Student: At zero temperature the sign of the correlation energy follows because the ground state minimises the energy. A thermal ensemble does not minimise its energy. Why should any inequality for the correlation terms survive?

Lecturer: Because it minimises a grand potential, and we can compare two ensembles in such a way that the external potentials cancel. Let us fix the conventions. I write τ for Boltzmann's constant times the temperature, with τ > 0, and I measure entropy in units of k_B. The letter T is kept for kinetic energy. The electrons are in a finite box and their number may fluctuate. An ensemble is a density operator Γ, non-negative and of unit trace, on the space of all electron numbers 0, 1, 2, and so on.

The kinetic energy operator is T̂. The repulsion V̂ is the sum of e²/|r_i − r_j| over all pairs, where e² = q_e²/(4πε₀ε), q_e is the elementary charge and ε is a constant relative permittivity. For any ensemble define

T[Γ] = Tr ΓT̂,  V[Γ] = Tr ΓV̂,  S[Γ] = −Tr Γ ln Γ,  K[Γ] = T[Γ] − τS[Γ].  (1)

The combination K is called the kentropy.

Student: And which ensembles do you compare?

Lecturer: A family labelled by a coupling constant λ between 0 and 1:

Ĥ_λ = T̂ + λV̂ + ∫ u_λ(r) n̂(r) d³r,  Γ_λ = exp(−Ĥ_λ/τ)/Z_λ.  (2)

Here n̂(r) is the density operator, u_λ is the external potential minus the chemical potential, and Z_λ = Tr exp(−Ĥ_λ/τ). I need two premises. The first is that u_λ can be chosen so that every Γ_λ has the same density n(r) at the same τ. The second is that Z_λ, the integral ∫ u_λ n d³r and the averages (1) in Γ_λ are finite. Then Γ₁ is the interacting ensemble, Γ₀ is the Kohn–Sham ensemble, and all members share the mean electron number N = ∫ n d³r.

Student: You have assumed that such a potential exists. You haven't proved it.

Lecturer: Correct, it is a premise, and the results hold for densities that satisfy it. The signs will need it at λ = 0 and λ = 1. The statements about the adiabatic integrand will need it for the values in between as well.

Abbreviate K[Γ_λ] as K_λ, and likewise T_λ, V_λ and S_λ. The part of the free energy that does not contain the external potential is

F(λ) = K_λ + λV_λ.  (3)

The Hartree energy is U_H = ½ ∬ e² n(r) n(r′)/|r − r′| d³r d³r′. The exchange energy is U_x = V₀ − U_H, evaluated in the Kohn–Sham ensemble at the same τ. The correlation free energy A_c is defined as the remainder in

F(1) = K₀ + U_H + U_x + A_c.  (4)

Each correlation component is an interacting value minus its Kohn–Sham value:

T_c = T₁ − T₀,  S_c = S₁ − S₀,  K_c = K₁ − K₀,  U_c = V₁ − V₀.  (5)

Since F(1) = K₁ + V₁ and U_H + U_x = V₀, equations (1), (4) and (5) give

K_c = T_c − τS_c,  A_c = K_c + U_c.  (6)

Student: So far these are definitions. The signs must come from the minimum principle, and I don't want to take that on trust. The two density operators need not commute.

Lecturer: We will prove it without assuming that they do. For an ensemble Γ and an ensemble G whose eigenvalues are all positive, define the relative entropy

D(Γ‖G) = Tr Γ(ln Γ − ln G).  (7)

Let Γ have eigenvalues p_i with eigenvectors |i⟩, and let G have eigenvalues q_j with eigenvectors |j⟩. Take 0 ln 0 = 0. Put c_ij = |⟨i|j⟩|². These numbers are non-negative, and because both bases are complete they sum to 1 over either index. Evaluating the trace in the eigenbasis of Γ gives D = Σ_ij c_ij p_i (ln p_i − ln q_j). Also Σ_ij c_ij p_i = 1 and Σ_ij c_ij q_j = 1, so we may add the second sum and subtract the first:

D(Γ‖G) = Σ_ij c_ij q_j f(p_i/q_j),  f(x) = x ln x − x + 1.  (8)

The derivative of f is ln x, which is negative below x = 1 and positive above it, and f(1) = 0. Hence f is positive for every x ≥ 0 other than 1. No term in (8) is negative, so D ≥ 0. This is Klein's inequality. The failure of the operators to commute is contained in the c_ij, and it cannot change their sign.

Student: Could D vanish for two different ensembles?

Lecturer: No. If D = 0, then p_i = q_j whenever ⟨j|i⟩ is not zero. Therefore G|i⟩ = Σ_j q_j |j⟩⟨j|i⟩ = p_i|i⟩ for every i, which says that G = Γ.

Now choose G = Γ_λ, whose eigenvalues are positive because they are exponentials. By (2), ln Γ_λ = −Ĥ_λ/τ − ln Z_λ. Define the grand potential of a trial ensemble as Ω_λ[Γ] = Tr ΓĤ_λ − τS[Γ]. Substitution in (7) gives τD(Γ‖Γ_λ) = Ω_λ[Γ] + τ ln Z_λ. For Γ = Γ_λ the left side is zero, so Ω_λ[Γ_λ] = −τ ln Z_λ, and

Ω_λ[Γ] − Ω_λ[Γ_λ] = τD(Γ‖Γ_λ) ≥ 0.  (9)

That is the Gibbs–Mermin variational principle, with a formula for the excess.

Student: But Ω_λ contains u_λ, which you don't know and which changes with λ. How can you get anything out of it?

Lecturer: Use another member of the family, Γ_ν, as the trial ensemble. It has the density n, so

Ω_λ[Γ_ν] = K_ν + λV_ν + ∫ u_λ n d³r.

The same integral occurs in Ω_λ[Γ_λ], and it cancels in the difference. What remains of (9) is

(K_ν + λV_ν) − (K_λ + λV_λ) = τD(Γ_ν‖Γ_λ) ≥ 0.  (10)

First set λ = 0 and ν = 1. This tries the interacting ensemble in the Kohn–Sham problem. The repulsion drops out and we have

K_c = τD(Γ₁‖Γ₀) ≥ 0.  (11)

Next set λ = 1 and ν = 0. This tries the Kohn–Sham ensemble in the interacting problem. The left side of (10) is K₀ + V₀ − K₁ − V₁, which is −A_c, so

A_c = −τD(Γ₀‖Γ₁) ≤ 0.  (12)

By (6), U_c = A_c − K_c, and subtracting a non-negative number cannot raise A_c. Thus U_c ≤ A_c ≤ 0. It follows that |U_c| = −U_c, and then K_c = |U_c| − |A_c|. Together,

U_c ≤ A_c ≤ 0,  0 ≤ K_c ≤ |U_c|.  (13)

Student: The repulsion is a positive operator. I find it suspicious that its contribution comes out negative.

Lecturer: U_c is the difference of two repulsion energies at the same density. Equation (13) says that the interacting ensemble has no more repulsion than the Kohn–Sham ensemble, and that the amount saved is at least the kentropy spent. The sign of V̂ was not used in getting there. Positivity of V̂ gives a separate bound on the other side: V₁ ≥ 0 implies U_c ≥ −(U_H + U_x).

Student: Then may I split (11) and say that T_c is positive and S_c is negative?

Lecturer: That does not follow from (11). The Kohn–Sham ensemble minimises the combination T − τS at the given density, so what we have proved is T_c ≥ τS_c. From it you may conclude that S_c ≥ 0 forces T_c ≥ 0, and that T_c ≤ 0 forces S_c ≤ 0. In the electron gas that we will work out, T_c is zero and the whole of K_c is due to entropy.

Student: All right for the two ends. What happens in between? The potential is readjusted at each λ, so I can imagine the repulsion going down and then up again.

Lecturer: Define the adiabatic integrand for correlation,

W(λ) = V_λ − V₀,  so that W(0) = 0 and W(1) = U_c.  (14)

It contains the average of V̂ itself, without a factor λ. Write (10) a second time with λ and ν exchanged:

(K_λ + νV_λ) − (K_ν + νV_ν) = τD(Γ_λ‖Γ_ν).

Add this to (10). The kentropies cancel, and the left side becomes (λ − ν)(V_ν − V_λ). Changing the sign of both sides,

(λ − ν)[W(λ) − W(ν)] = −τ[D(Γ_ν‖Γ_λ) + D(Γ_λ‖Γ_ν)] ≤ 0.  (15)

For λ > ν this gives W(λ) ≤ W(ν). The readjustment of the potential is fully included, since u_λ and u_ν each cancelled before we added. The exchange-correlation integrand V_λ − U_H equals U_x + W(λ). It differs from W by a constant and obeys the same inequality.

Student: That shows that W does not increase. It could still be flat somewhere.

Lecturer: If W(λ) = W(ν), both relative entropies in (15) vanish, so Γ_λ = Γ_ν. Taking logarithms in (2) then gives the operator equation

(λ − ν)V̂ + ∫ (u_λ − u_ν) n̂ d³r = τ ln(Z_ν/Z_λ).

Apply it to the state with no electrons. The left side gives zero, so the constant on the right is zero. Apply it to one-electron states, on which V̂ vanishes. That gives u_λ = u_ν. Finally apply it to two-electron states. We are left with (λ − ν)V̂ = 0, and the Coulomb repulsion is not zero there, so λ = ν.

In a finite box at τ > 0, therefore, different couplings give different ensembles. W decreases strictly, and all the inequalities in (13) are strict. If we divide by N and pass to an infinite system, they are preserved in the form with ≤, provided the limits exist.

Student: You keep calling W an integrand. To integrate it up to A_c, don't you have to differentiate the ensemble with respect to λ? None of your premises allows that.

Lecturer: We can do without derivatives. By (3), K_ν + λV_ν = F(ν) + (λ − ν)V_ν. So (10) reads F(λ) − F(ν) ≤ (λ − ν)V_ν. Its exchanged form reads F(λ) − F(ν) ≥ (λ − ν)V_λ. Hence

(λ − ν)V_λ ≤ F(λ) − F(ν) ≤ (λ − ν)V_ν.  (16)

Divide the interval from 0 to 1 into M equal steps and add (16) over the steps, with ν the left end and λ the right end of each. The middle terms add up to F(1) − F(0). The outer terms are the lower and upper Riemann sums of the monotonic function V_λ. They differ by (V₀ − V₁)/M, which tends to zero as M grows. Therefore F(1) − F(0) = ∫₀¹ V_λ dλ. Equation (4) says A_c = F(1) − F(0) − V₀, and (6) says K_c = A_c − U_c, so

A_c = ∫₀¹ W(λ) dλ,  K_c = ∫₀¹ [W(λ) − W(1)] dλ.  (17)

Thus A_c is the mean of a function that falls from 0 to U_c. It must lie between those two values, which is (13) again.

Student: If W were a straight line, (17) would give K_c = |U_c|/2. Might the true bound have a factor of one half?

Lecturer: Monotonicity does not supply such a factor. Take W = −Cλᵇ with C > 0 and b > 0, which decreases for every such b. Then U_c = −C, A_c = −C/(b + 1) and K_c = Cb/(b + 1). The ratio K_c/|U_c| = b/(b + 1) takes every value between 0 and 1 as b varies. For a given system, (14) and (17) give the ratio once we have calculated its W.

Student: Then calculate one, and show me the signs coming out without putting them in.

Lecturer: Take the uniform electron gas of density n on a rigid neutralising background. The potential of the background is a one-body term and belongs to u_λ. We take the infinite-volume limit at fixed λ and work with bulk quantities per electron. For electrons of mass m, define

ℓ = e²/τ,  κ² = 4πnℓ,  Λ = √(2πħ²/(mτ)).

At the distance ℓ the repulsion of a pair equals τ. The length 1/κ is the Debye screening length, and Λ is the thermal wavelength. The Debye–Hückel limit has two further premises. The electrons are treated by classical statistics, with nΛ³ ≪ 1 and κΛ ≪ 1. The coupling is weak, κℓ ≪ 1, and the screening cloud is treated as the linear response to the mean potential.

Student: Your proof was about operators. Does it still apply to classical electrons?

Lecturer: Yes. The trace becomes a sum over electron numbers and an integral over phase space. Equation (8) becomes the integral of G f(Γ/G), which is non-negative for the same reason, and (9) to (17) follow as before.

Classical statistics also fixes T_c. The Boltzmann weight factorises into a momentum part and a position part, and the momentum part is the Maxwell distribution for every λ. So T_λ = 3Nτ/2 throughout, and T_c = 0.

For the repulsion, write the density of pairs at separation r as n²[1 + h_λ(r)], which defines the pair correlation function h_λ. The term 1 gives the Hartree energy. At λ = 0 the positions are independent, so h₀ = 0 and U_x = 0. What remains is

W(λ)/N = (n/2) ∫ (e²/r) h_λ(r) d³r.  (18)

Student: And where does h_λ come from?

Lecturer: Hold one electron at the origin. Let φ(r) be the mean potential energy of another electron in the field of the first, of its cloud and of the background. The background cancels the uniform part of the density, so Poisson's equation at coupling λ is

∇²φ = −4πλe² [δ(r) + n h_λ(r)].  (19)

The linear-response premise replaces the Boltzmann factor 1 + h_λ = exp(−φ/τ) by h_λ = −φ/τ. Away from the origin, (19) then becomes (1/r) d²(rφ)/dr² = λκ²φ. The delta function requires φ to approach λe²/r at small r. The solution that decays at large r is φ = λe² exp(−√λ κr)/r, and so

h_λ(r) = −(λℓ/r) exp(−√λ κr).  (20)

For λ > 0 the cloud has n ∫ h_λ d³r = −4πnλℓ/(λκ²) = −1, so it lacks one electron. Insert (20) in (18), with d³r = 4πr² dr:

W(λ)/N = −2πne²λℓ ∫₀^∞ exp(−√λ κr) dr = −2πne²ℓ √λ/κ = −½ e²κ √λ.  (21)

The last step uses 4πnℓ = κ². This function starts at zero and decreases strictly, as (15) requires.

Student: Two objections. Your h_λ falls below −1 near the origin, which makes the pair density negative. And √λ has an infinite slope at λ = 0.

Lecturer: By (20), the region where h_λ < −1 lies inside r = λℓ. The share of the integral in (21) that comes from inside this radius is 1 − exp(−λ√λ κℓ), which is at most κℓ. It goes to zero in the limit that we have taken as our premise.

The square root arises because the amplitude of the cloud is proportional to λ while its range is proportional to 1/√λ. The infinite slope does no harm to (17), which we derived from monotonicity without differentiating. Since ∫₀¹ √λ dλ = 2/3, we obtain

U_c/N = −e²κ/2,  A_c/N = −e²κ/3,  K_c/N = +e²κ/6.  (22)

This is the case b = 1/2, with K_c/|U_c| = 1/3. Because T_c = 0, equation (6) gives

S_c/N = −K_c/(Nτ) = −κℓ/6.  (23)

The interacting gas has the kinetic energy of the Kohn–Sham gas and a lower entropy.

Student: You got K_c by subtraction. Equation (11) claims that it is a relative entropy. Can you calculate that directly and get the same one sixth?

Lecturer: Use a periodic box of side L, with N = nL³, and the density waves ρ_k = Σ_j exp(−ik·r_j) for k ≠ 0. For independent electrons the mean of |ρ_k|² is N. In these variables we state the weak-coupling premise by treating the waves as independent Gaussian variables. The waves k and −k are complex conjugates, so there is one real variable for each wave vector, and the weight in Γ₀ is proportional to exp[−Σ_k |ρ_k|²/(2N)].

The repulsion is Σ_k (4πe²/k²)|ρ_k|²/(2L³), apart from a term that does not depend on the positions. Its Boltzmann factor at λ = 1 multiplies each term of the exponent by 1 + κ²/k². Each variance is therefore multiplied by

s(k) = k²/(k² + κ²).  (24)

This describes the same pair correlations as (20), whose Fourier transform at λ = 1 gives the structure factor 1 − κ²/(k² + κ²) = s(k).

Now take one real variable y, scaled to have variance 1 in Γ₀ and thus variance s in Γ₁. The logarithm of the ratio of its two distributions, interacting over Kohn–Sham, is −½ ln s − y²/(2s) + y²/2. Averaging with ⟨y²⟩ = s gives the contribution ½(s − 1 − ln s) to D(Γ₁‖Γ₀). Reversing the ratio and averaging with ⟨y²⟩ = 1 gives the contribution ½(1/s − 1 + ln s) to D(Γ₀‖Γ₁).

Contributions of independent variables add, and the momenta contribute nothing because their distribution is the same in both ensembles. Replace the sum over k by L³/(2π²) times ∫ k² dk, and put x = k/κ. The common prefactor per electron is τκ³/(4π²n) = e²κ/π, so (11) and (12) become

K_c/N = (e²κ/π) ∫₀^∞ [x² ln(1 + 1/x²) − x²/(1 + x²)] dx,  (25)

−A_c/N = (e²κ/π) ∫₀^∞ [1 − x² ln(1 + 1/x²)] dx.  (26)

The integrand of (26) has the antiderivative x/3 − (x³/3) ln(1 + 1/x²) + (2/3) arctan x. This tends to 0 at the origin and to π/3 at infinity, so A_c/N = −e²κ/3. The two integrands add up to 1/(1 + x²), whose integral is π/2. The integral in (25) is therefore π/2 − π/3 = π/6, and K_c/N = e²κ/6. Both agree with (22), and this time we did not integrate over the coupling constant.

Student: Then put in numbers, including the three quantities that you required to be small.

Lecturer: Take the conduction electrons of a model doped semiconductor, with one parabolic band and the ionised donors smeared into the uniform background. The density is n = 10¹⁵ cm⁻³ and the temperature is 300 K. Assume a relative permittivity of 12 and an effective mass of 0.3 times the free electron mass. The results belong to this model.

We find τ = 25.9 meV, ℓ = 4.64 nm, 1/κ = 131 nm and Λ = 7.86 nm. The three parameters are

nΛ³ = 4.9 × 10⁻⁴,  κΛ = 0.060,  κℓ = 0.035,

each below 1/10. The energy scale is e²κ = 0.916 meV, and (21) gives

λ = 0:  W/N = 0
λ = 1/4:  W/N = −0.229 meV
λ = 1/2:  W/N = −0.324 meV
λ = 3/4:  W/N = −0.397 meV
λ = 1:  W/N = −0.458 meV

The values fall at every step. The lower and upper Riemann sums of these four steps confine A_c/N between −0.352 meV and −0.237 meV. Equations (22) and (23) give

U_c/N = −0.458 meV,
A_c/N = −0.305 meV,
K_c/N = +0.153 meV,
S_c/N = −0.00591 in units of k_B, with T_c = 0.

So U_c < A_c < 0 and 0 < K_c < |U_c|. Correlation lowers the repulsion by 0.458 meV per electron, the loss of entropy costs one third of that, and the free energy falls by the remaining 0.305 meV per electron.

The steep initial fall of W(λ)/N, plotted from (21) for our model at n = 10¹⁵ cm⁻³ and 300 K, takes it below the straight line that you proposed between the same end points. Its mean A_c/N therefore lies two thirds of the way from zero to U_c/N, where the straight line would give one half. By (17), the area between the curve and the level U_c/N is K_c/N = 0.153 meV.

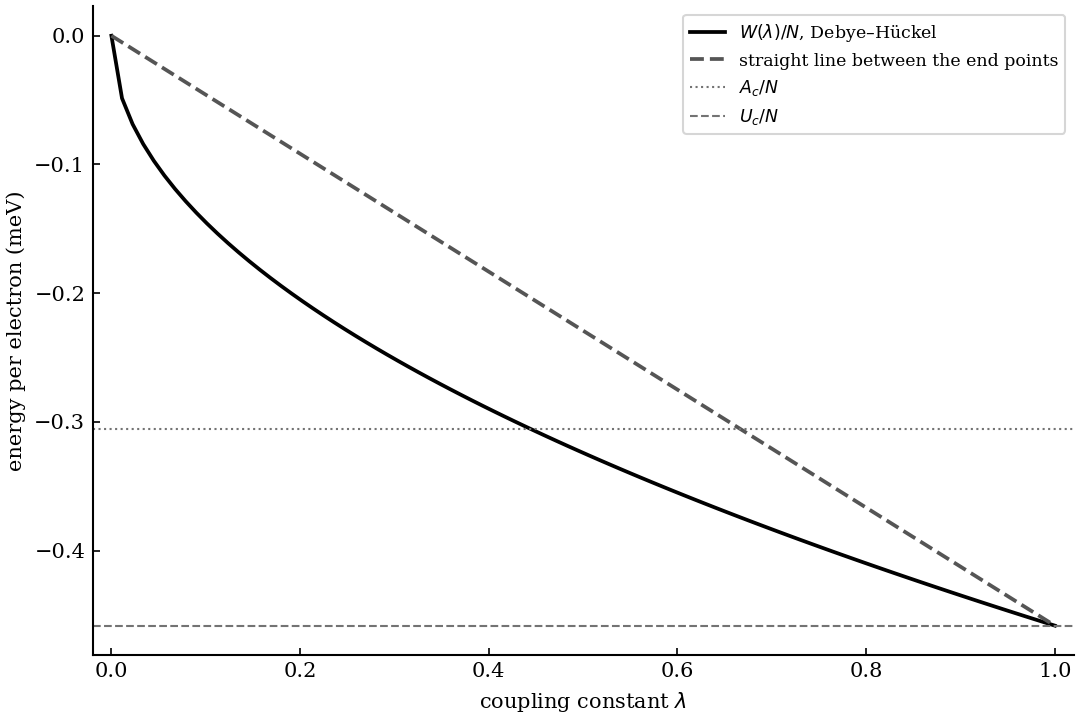

